## Question

**How do the light-hole subbands change the in-plane mass of the lowest heavy-hole subband?**

I am modelling a hole quantum dot in a (001) Si$_{1-x}$Ge$_x$ well with $x=$ 0.9, width 12 nm and a strain splitting of 50 meV that favours heavy holes. The diagonal part of the Luttinger Hamiltonian gives $m_0/m_\parallel=\gamma_1+\gamma_2$. How do I derive the correction from the light-hole subbands, and what mass results for this well?

## Answer

The term of the Luttinger Hamiltonian that is linear in both $k_z$ and the in-plane wave vector couples the heavy-hole ground subband to the even light-hole subbands. In second order it lowers the hole energy in proportion to $k_\parallel^2$, and so it raises the in-plane mass. The result is

$$
\frac{m_0}{m_\parallel}=\gamma_1+\gamma_2-\frac{192\,\gamma_3^2}{\pi^2}\sum_{n=2,4,6,\dots}\frac{n^2}{(n^2-1)^2\left[(\gamma_1+2\gamma_2)n^2-(\gamma_1-2\gamma_2)+s\right]},
$$

$$
s=\frac{2m_0L^2\Delta}{\pi^2\hbar^2}.
$$

The sum also has a closed form, derived in step 6.

### Premises and conventions

1. Hole energies are counted positive into the valence band. The axes $x,y,z$ are the cubic axes, and $z$ is the growth direction.
2. The split-off band is remote, so the four states with $J=3/2$ suffice. They are labelled by the eigenvalue $m_J$ of $J_z$, in units of $\hbar$: heavy holes (HH) have $m_J=\pm3/2$, light holes (LH) have $m_J=\pm1/2$.
3. The well occupies $0<z<L$, has constant parameters and no electric field inside, and has hard walls at which every envelope component vanishes.
4. Biaxial strain raises the LH edge by $\Delta\ge0$ above the HH edge and has no other effect.
5. The Luttinger parameters satisfy $\gamma_2>0$ and $\gamma_1>2\gamma_2$.

With $\{A,B\}=(AB+BA)/2$, the Hamiltonian inside the well is

$$
\begin{aligned}
H=\frac{\hbar^2}{2m_0}\Big[&\left(\gamma_1+\tfrac52\gamma_2\right)k^2-2\gamma_2\left(k_x^2J_x^2+k_y^2J_y^2+k_z^2J_z^2\right)\\
&-4\gamma_3\left(k_xk_y\{J_x,J_y\}+k_yk_z\{J_y,J_z\}+k_zk_x\{J_z,J_x\}\right)\Big]+\frac{\Delta}{2}\left(\tfrac94-J_z^2\right),
\end{aligned}
$$

where $k_z=-i\,d/dz$, while $k_x$ and $k_y$ are numbers. The last term is $0$ for HH and $\Delta$ for LH, as premise 4 requires. The in-plane mass is defined by $E(k_\parallel)=E(0)+\hbar^2k_\parallel^2/(2m_\parallel)$ up to order $k_\parallel^2$, with $k_\parallel^2=k_x^2+k_y^2$.

### Step 1: matrix elements in the spin space

For the diagonal elements, $\langle J_x^2\rangle=\langle J_y^2\rangle=\tfrac12\left(\tfrac{15}{4}-m_J^2\right)$. This equals $3/4$ for HH and $7/4$ for LH. Inserting these values together with $m_J^2=9/4$ or $1/4$ gives

$$
H_{\rm HH}=\frac{\hbar^2}{2m_0}\left[(\gamma_1+\gamma_2)k_\parallel^2+(\gamma_1-2\gamma_2)k_z^2\right],
$$

$$
H_{\rm LH}=\frac{\hbar^2}{2m_0}\left[(\gamma_1-\gamma_2)k_\parallel^2+(\gamma_1+2\gamma_2)k_z^2\right]+\Delta .
$$

For the terms linear in $k_z$, use $\langle\tfrac32|J_x|\tfrac12\rangle=\sqrt3/2$ and $\langle\tfrac32|J_y|\tfrac12\rangle=-i\sqrt3/2$. The symmetrised product with $J_z$ multiplies each by the mean of $3/2$ and $1/2$, which is $1$. Hence

$$
\langle\tfrac32|H|\tfrac12\rangle=-\frac{\hbar^2}{2m_0}\,2\sqrt3\,\gamma_3\,(k_x-ik_y)\,k_z .
$$

Between $-1/2$ and $-3/2$ the mean is $-1$, so the coupling has the same magnitude and the opposite sign. Between $+1/2$ and $-1/2$ the mean is $0$, so there is no such coupling.

The remaining off-diagonal terms come from $J_x^2$, $J_y^2$ and $\{J_x,J_y\}$. They change $m_J$ by $\pm2$ and are quadratic in the in-plane wave vector.

### Step 2: subbands at $k_\parallel=0$

At $k_\parallel=0$ the Hamiltonian is diagonal in $m_J$ and contains $k_z^2$ alone. The walls then select, for both kinds of hole,

$$
\varphi_n(z)=\sqrt{\frac2L}\,\sin\frac{n\pi z}{L},\qquad n=1,2,3,\dots
$$

With the energy unit $\varepsilon=\pi^2\hbar^2/(2m_0L^2)$, so that $s=\Delta/\varepsilon$, the subband energies are

$$
E_n^{\rm HH}=\varepsilon(\gamma_1-2\gamma_2)n^2,\qquad E_n^{\rm LH}=\varepsilon\left[(\gamma_1+2\gamma_2)n^2+s\right].
$$

Premises 4 and 5 give $E_n^{\rm LH}\ge E_1^{\rm LH}>E_1^{\rm HH}$ and $E_n^{\rm HH}>E_1^{\rm HH}$ for $n\ge2$. The ground level is therefore the isolated doublet HH1 with $m_J=\pm3/2$, and perturbation theory in $k_\parallel$ applies to it.

### Step 3: which terms reach order $k_\parallel^2$

Write the $k_\parallel$-dependent part of $H$ as $V_1+V_2$, where $V_1$ is linear and $V_2$ quadratic in the in-plane wave vector.

- **First order in $V_1$:** this vanishes within the doublet, because $V_1$ changes $m_J$ by $\pm1$.
- **First order in $V_2$:** this gives the diagonal energy $\hbar^2(\gamma_1+\gamma_2)k_\parallel^2/(2m_0)$. It does not connect $m_J=3/2$ with $m_J=-3/2$, since that would need a change of $3$.
- **Second order in $V_1$:** this is of order $k_\parallel^2$ and must be kept.
- **All other products:** these contain at least three powers of $k_\parallel$ and do not affect the mass.

The second-order term is also diagonal in the doublet. The state $m_J=3/2$ couples through $V_1$ to $m_J=1/2$ alone, and $m_J=-3/2$ couples to $m_J=-1/2$ alone, so the two members share no intermediate state. Their energies are equal because the squared couplings are equal.

### Step 4: the matrix element of $k_z$

With $u=\pi z/L$,

$$
\langle\varphi_n|k_z|\varphi_1\rangle=-\frac{2i}{L}\int_0^\pi\sin(nu)\cos u\,du .
$$

The product formula $\sin(nu)\cos u=\tfrac12[\sin((n+1)u)+\sin((n-1)u)]$ makes the integral elementary. For odd $n$ it is zero. For even $n$ it equals

$$
\frac1{n+1}+\frac1{n-1}=\frac{2n}{n^2-1}.
$$

Therefore

$$
|\langle\varphi_n|k_z|\varphi_1\rangle|^2=\frac{16\,n^2}{L^2(n^2-1)^2}\quad(n\text{ even}).
$$

### Step 5: the second-order energy

The squared spin factor is $|2\sqrt3\,\gamma_3(k_x-ik_y)|^2=12\gamma_3^2k_\parallel^2$, which does not depend on the in-plane direction. Each intermediate level lies above HH1, so each term lowers the energy:

$$
\delta E=-\sum_{n\text{ even}}\left(\frac{\hbar^2}{2m_0}\right)^2\frac{12\gamma_3^2k_\parallel^2\cdot16\,n^2}{L^2(n^2-1)^2}\,\frac{1}{E_n^{\rm LH}-E_1^{\rm HH}} .
$$

The denominator is

$$
E_n^{\rm LH}-E_1^{\rm HH}=\frac{\hbar^2}{2m_0}\frac{\pi^2}{L^2}\left[(\gamma_1+2\gamma_2)n^2-(\gamma_1-2\gamma_2)+s\right].
$$

One factor $\hbar^2/(2m_0)$ and the factor $1/L^2$ cancel, which leaves $\delta E=-\hbar^2k_\parallel^2C/(2m_0)$ with

$$
C=\frac{192\,\gamma_3^2}{\pi^2}\sum_{n\text{ even}}\frac{n^2}{(n^2-1)^2\left[(\gamma_1+2\gamma_2)n^2-(\gamma_1-2\gamma_2)+s\right]} .
$$

Adding the first-order energy from step 3 gives $m_0/m_\parallel=\gamma_1+\gamma_2-C$, the stated result. The terms fall off as $n^{-4}$, so the sum converges.

### Step 6: closed form of the sum

Let $s>\gamma_1-2\gamma_2$ and define $\kappa>0$ by

$$
\kappa^2=\frac{s-(\gamma_1-2\gamma_2)}{\gamma_1+2\gamma_2}.
$$

The square bracket in $C$ becomes $(\gamma_1+2\gamma_2)(n^2+\kappa^2)$. Partial fractions in $n^2$ give

$$
\frac{n^2}{(n^2-1)^2(n^2+\kappa^2)}=\frac{1}{1+\kappa^2}\frac1{(n^2-1)^2}+\frac{\kappa^2}{(1+\kappa^2)^2}\left[\frac1{n^2-1}-\frac1{n^2+\kappa^2}\right].
$$

Three sums over even $n$ are needed.

- Since $\frac1{n^2-1}=\frac12\left(\frac1{n-1}-\frac1{n+1}\right)$, the series telescopes to $\sum\frac1{n^2-1}=\frac12$.
- Squaring the same identity and using $\sum_{j\,\rm odd}j^{-2}=\pi^2/8$ gives $\sum\frac{1}{(n^2-1)^2}=\frac14\left[\frac{\pi^2}{8}+\left(\frac{\pi^2}{8}-1\right)-1\right]=\frac{\pi^2-8}{16}$.
- The partial-fraction expansion of the hyperbolic cotangent gives $\sum\frac1{n^2+\kappa^2}=\frac{\pi}{4\kappa}\coth\frac{\pi\kappa}2-\frac1{2\kappa^2}$.

On insertion, the terms without $\pi$ are $-\frac{1}{2(1+\kappa^2)}$ from the second sum and $\frac{\kappa^2}{(1+\kappa^2)^2}\left(\frac12+\frac1{2\kappa^2}\right)=\frac1{2(1+\kappa^2)}$ from the other two. They cancel, and

$$
\sum_{n\text{ even}}\frac{n^2}{(n^2-1)^2(n^2+\kappa^2)}=\frac{\pi^2}{16(1+\kappa^2)}-\frac{\pi\kappa\coth(\pi\kappa/2)}{4(1+\kappa^2)^2}.
$$

Because $(\gamma_1+2\gamma_2)(1+\kappa^2)=4\gamma_2+s$, the correction is

$$
C=\frac{12\gamma_3^2}{4\gamma_2+s}\left[1-\frac{4\kappa\coth(\pi\kappa/2)}{\pi(1+\kappa^2)}\right].
$$

The subtracted term in the bracket is positive, so $C<12\gamma_3^2/(4\gamma_2+s)$. At fixed $L$ the correction therefore tends to zero as $\Delta\to\infty$, and $m_0/m_\parallel$ tends to $\gamma_1+\gamma_2$.

### Numerical illustration

Take the well of the question, with $L=$ 12 nm and $\Delta=$ 50 meV. The Luttinger parameters of this model well are assumed: $\gamma_1=$ 11, $\gamma_2=$ 3.5 and $\gamma_3=$ 4.8. The resulting mass belongs to the model.

| Quantity | Value |
|---|---|
| Energy unit $\varepsilon$ | 2.61 meV |
| Strain parameter $s=\Delta/\varepsilon$ | 19.1 |
| $\kappa$ | 0.917 |
| Term $n=2$ of $C$ | 2.29 |
| Full correction $C$ | 2.42 |
| $\gamma_1+\gamma_2$ | 14.5 |
| $m_0/m_\parallel=\gamma_1+\gamma_2-C$ | 12.1 |

Here $s>\gamma_1-2\gamma_2$, so the closed form applies. The in-plane mass is $m_\parallel=$ 0.0828 $m_0$, compared with 0.0690 $m_0$ from the diagonal term alone. The coupling to the light-hole subbands thus raises the mass by 20.1 percent.

The figure compares the in-plane mass with the light-hole coupling to that from the diagonal term alone, as a function of the strain splitting $\Delta$ at fixed $L=$ 12 nm and with the same Luttinger parameters. As $\Delta$ grows, the mass falls towards the diagonal value, but it stays clearly above it over the whole range shown.

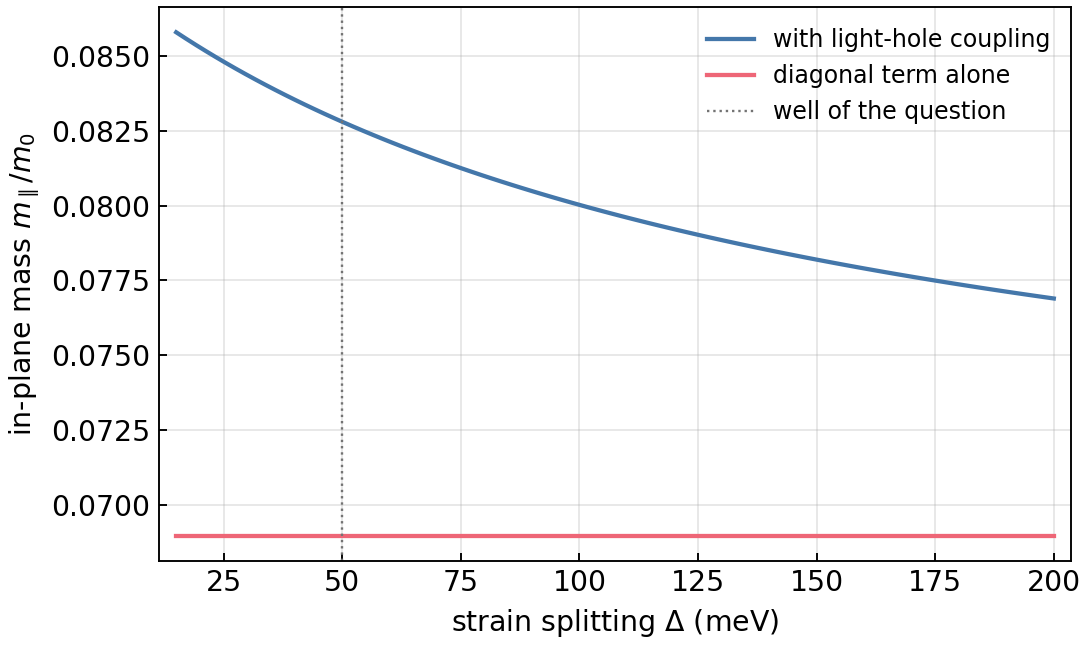

